SPLITTING A TRIANGULAR CONTACT ARRAY INTO n MASKS: BOUND ON THE CENTRE DISTANCE

Problem

Contact centres form a triangular array with nearest-neighbour distance d. The array is divided among n masks, each holding an equal share in the form of a translated sublattice. Let D be the smallest distance between two centres on the same mask.

(a) Show that D ≤ √n · d.
(b) Show that D = √n · d can be reached if and only if n = a² + ab + b² for some integers a and b.
(c) Decide the cases n = 2, 3 and 4, and give an assignment rule wherever the bound is reached.
(d) Show that unequal or irregular splits obey the same bound.
(e) Evaluate the three-mask split of an EUV pillar array with d = 28 nm.

Premises and conventions

P1. The array is unbounded. Its centres are the points iu + jv, with i and j running over all integers. The vectors u and v have length d and enclose 60°, so u·v = d²/2.

P2. Every centre belongs to exactly one mask. In parts (a) to (c) the masks are the n translates (cosets) of one sublattice S of index n. A sublattice is a set of array vectors closed under addition and subtraction.

P3. All lengths are wafer-side distances between design centres. The gain is the ratio D/d.

Solution

Step 1. Distances and areas in the full array

The squared length of an array vector is

|iu + jv|² = i²d² + 2ij(u·v) + j²d² = d²(i² + ij + j²).

Write Q(i,j) = i² + ij + j². For integers i and j this is an integer. It is positive unless i = j = 0, because

4Q(i,j) = (2i + j)² + 3j².

Every squared distance between two different centres is therefore d² times a positive integer of the form Q(i,j). The unit cell spanned by u and v has area

A₀ = d² sin 60° = (√3/2)d²,

so the array has 1/A₀ centres per unit area.

Step 2. One length describes all masks

Two centres on the same mask differ by a vector of S. Conversely, adding a vector of S to a centre gives a centre on the same mask. Hence D is the length of the shortest non-zero vector of S, and it has the same value on every mask. Such a shortest vector exists because the squared lengths are d² times positive integers. Call one of them s, so that |s| = D.

Step 3. A cell of S built on the shortest vector

Consider the lines parallel to s that carry points of S.

On the line through the origin, the points of S are the integer multiples of s. If there were another point, subtracting a suitable multiple of s would leave a non-zero vector of S shorter than s, which contradicts the choice of s.

There are also points of S off this line. Since S has index n, the vectors nu and nv belong to S, and they are not parallel to each other.

Let h be the smallest positive distance from the origin line to another line carrying points of S. This minimum exists for the following reason. Adding multiples of s moves a point along its line until its component along s is at most D/2 in magnitude. Lines within a given distance of the origin thus each have a point in a bounded region, and a bounded region contains finitely many array points.

Choose t in S on a line at distance h. Let e be its component along s. By adding a multiple of s, arrange that |e| ≤ D/2.

The vectors s and t generate S. To see this, take any point x of S and subtract the multiple of t that brings its height above the origin line into the range from 0 up to, but not including, h. By the definition of h, the remaining height is 0. The remainder then lies on the origin line and is a multiple of s.

The cell spanned by s and t has base D and height h, so its area is Dh. Each mask therefore has 1/(Dh) centres per unit area. The n masks together make up the full array, which gives

n/(Dh) = 1/A₀, that is, Dh = nA₀.

Step 4. The upper bound, part (a)

The vector t is a non-zero member of S, so it is at least as long as s:

e² + h² = |t|² ≥ D².

With |e| ≤ D/2 this becomes

h² ≥ D² − D²/4 = (3/4)D², so h ≥ (√3/2)D.

Insert this into the area relation of Step 3:

nA₀ = Dh ≥ (√3/2)D².

Since A₀ = (√3/2)d², the factor √3/2 cancels:

D² ≤ nd², and so D ≤ √n · d.

This proves (a).

Step 5. When the bound is reached, part (b)

Necessity. The shortest vector s is an array vector, so s = iu + jv for some integers i and j. By Step 1, D² = d²Q(i,j). If D² = nd², then n = Q(i,j) = i² + ij + j². Thus n has the required form.

Sufficiency. Let n = a² + ab + b² with integers a and b. Since n ≥ 1, they are not both zero. Define

s = au + bv,

and let t be s rotated by 60° in the sense that carries u into v. The same rotation carries v into v − u. Therefore

t = av + b(v − u) = −bu + (a + b)v.

Both vectors have integer coefficients, so they generate a sublattice S of the array. The ratio of its cell area to A₀ is the magnitude of the determinant of the coefficients:

a(a + b) − b(−b) = a² + ab + b² = n.

By the density argument of Step 3, S has n translates, which supply the n masks.

It remains to find the shortest vector. By construction |s| = |t| = √n · d, and the angle between s and t is 60°. Hence s·t = nd²/2, and for integers m and k

|ms + kt|² = nd²(m² + mk + k²).

The bracket is a positive integer unless m = k = 0, and it equals 1 for m = 1, k = 0. The shortest non-zero vector therefore has squared length nd², which gives D = √n · d. This proves (b).

Step 6. Two, three and four masks, part (c)

Two masks. Suppose 2 = a² + ab + b². Multiplication by 4 gives

8 = (2a + b)² + 3b².

If b = 0, then 8 would have to be a square. If b = ±1, then 5 would have to be a square. If |b| ≥ 2, then 3b² ≥ 12 exceeds 8. All cases fail, so two masks do not reach the bound.

In fact two masks give no gain. By Step 1, D²/d² is a positive integer of the form Q, and by Step 4 it is at most 2. The value 2 has just been excluded, so D²/d² = 1 and D = d. The geometry shows the same thing directly: the centres 0, u and v are mutually at distance d, and two of these three must share a mask. This second argument covers every assignment to two masks, regular or not.

Three masks. Here 3 = 1² + 1·1 + 1², so a = b = 1 and the bound is reached. The generating vectors are

s = u + v and t = −u + 2v.

The assignment rule is:

mask number = remainder of i − j on division by 3.

The rule fits the construction. The difference i − j is 0 for s and −3 for t, so all of S has remainder 0. The vectors with remainder 0 themselves form a sublattice of index 3. It contains S, which also has index 3, so the two coincide.

A direct check of the distance uses the identity

Q(i,j) = (i − j)² + 3ij.

For a difference vector within one mask, i − j is a multiple of 3, so Q is a multiple of 3. A non-zero vector then has Q ≥ 3, and (i,j) = (1,1) attains 3. Thus D = √3 · d.

Four masks. Here 4 = 2² + 2·0 + 0², so a = 2, b = 0 and the bound is reached. The generating vectors are 2u and 2v. The four masks correspond to the four combinations of even or odd i with even or odd j, and D = 2d.

Step 7. Arbitrary assignments, part (d)

Now drop the sublattice condition in P2. Each centre is still on exactly one of n masks, but the assignment may be irregular and the shares unequal. Let D be the smallest same-mask distance found on any of the masks.

The proof uses Thue's theorem: non-overlapping equal discs in the plane have an upper covering density of at most π/√12.

Let N(r) be the number of array centres within distance r of a fixed origin. Since the array has 1/A₀ centres per unit area, N(r)/(πr²) tends to 1/A₀ as r grows.

For each r, at least one mask holds N(r)/n or more of these centres. There are finitely many masks, so one particular mask does so for an unbounded sequence of radii r. Draw a disc of diameter D around each centre on that mask. The discs do not overlap, because their centres are at least D apart. Those belonging to centres within distance r lie inside the circle of radius r + D/2. Along the sequence, the covered fraction of that circle is at least

[N(r)/n] · (πD²/4) / [π(r + D/2)²],

which tends to πD²/(4nA₀). Thue's theorem then requires

πD²/(4nA₀) ≤ π/√12.

Solve for D² and insert A₀ = (√3/2)d², with √12 = 2√3:

D² ≤ 4nA₀/√12 = 4n(√3/2)d²/(2√3) = nd².

Irregular assignments therefore obey the same bound. The condition for equality is also unchanged. D is a distance between two array centres, so D²/d² is again of the form Q(i,j), and equality requires n to have that form. When n has that form, the construction in Step 5 reaches the bound.

Here D is the smallest same-mask distance over all the masks. An uneven split may leave one mask with a larger spacing, but the smallest spacing over the whole set of masks cannot exceed √n · d.

Result

For a triangular array divided among n masks,

D ≤ √n · d,

and equality can be achieved exactly when n = a² + ab + b² with integers a and b. Three masks give D = √3 · d and four give D = 2d, while two leave D = d.

Two masks fall short of the bound √n on the gain D/d, whereas three and four masks lie exactly on it, as do the other mask numbers of the form a² + ab + b². The plot shows the bound as a curve against n, which has a meaning only at whole numbers, and the gains as points; it holds for any d. Apart from n = 2, the mask numbers that cannot reach the bound are left without a point.

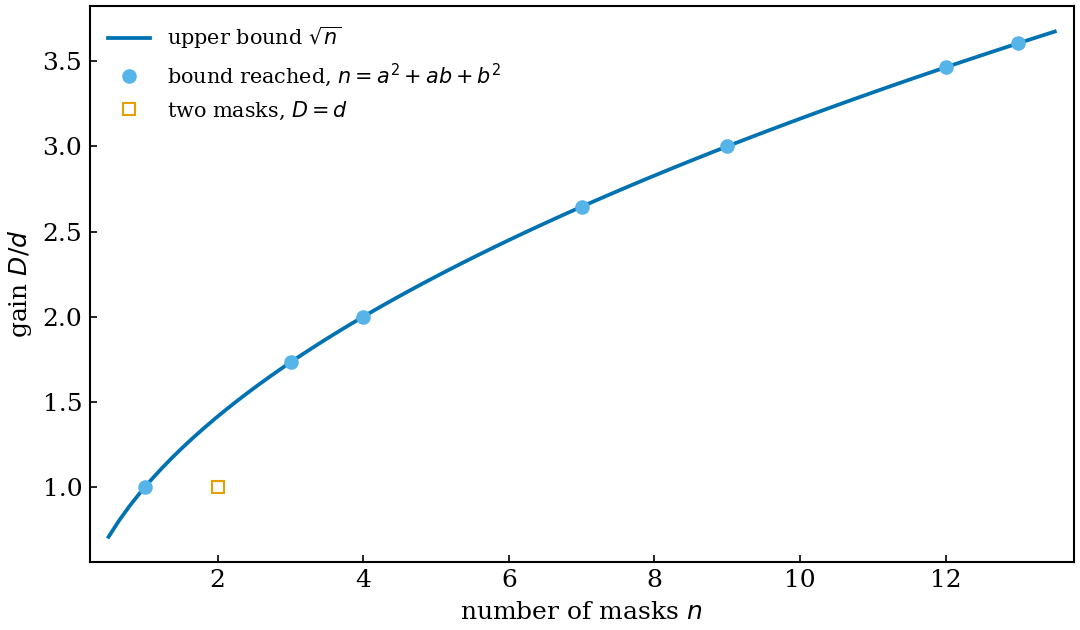

Step 8. Numerical illustration, part (e)

The EUV pillar array has d = 28 nm and is split into three masks by the remainder of i − j on division by 3. The same-mask centre distance becomes

D = √3 · d = 48.5 nm.

The area per pillar in the full array is A₀ = (√3/2)d² = 679.0 nm². On each mask it is three times as large, 3A₀ = 2037 nm².

The distance is consistent with these areas. Each mask is itself a triangular array, so its area per pillar must equal (√3/2)D². Solving for the distance gives

D = √(2 · 3A₀/√3) = 48.5 nm,

in agreement with the first value. The spacing between adjacent close-packed rows is (√3/2)d = 24.2 nm in the full array and (√3/2)D = 42 nm on each mask. Centre distance and row spacing thus both grow by the factor √3, the largest gain that three masks allow.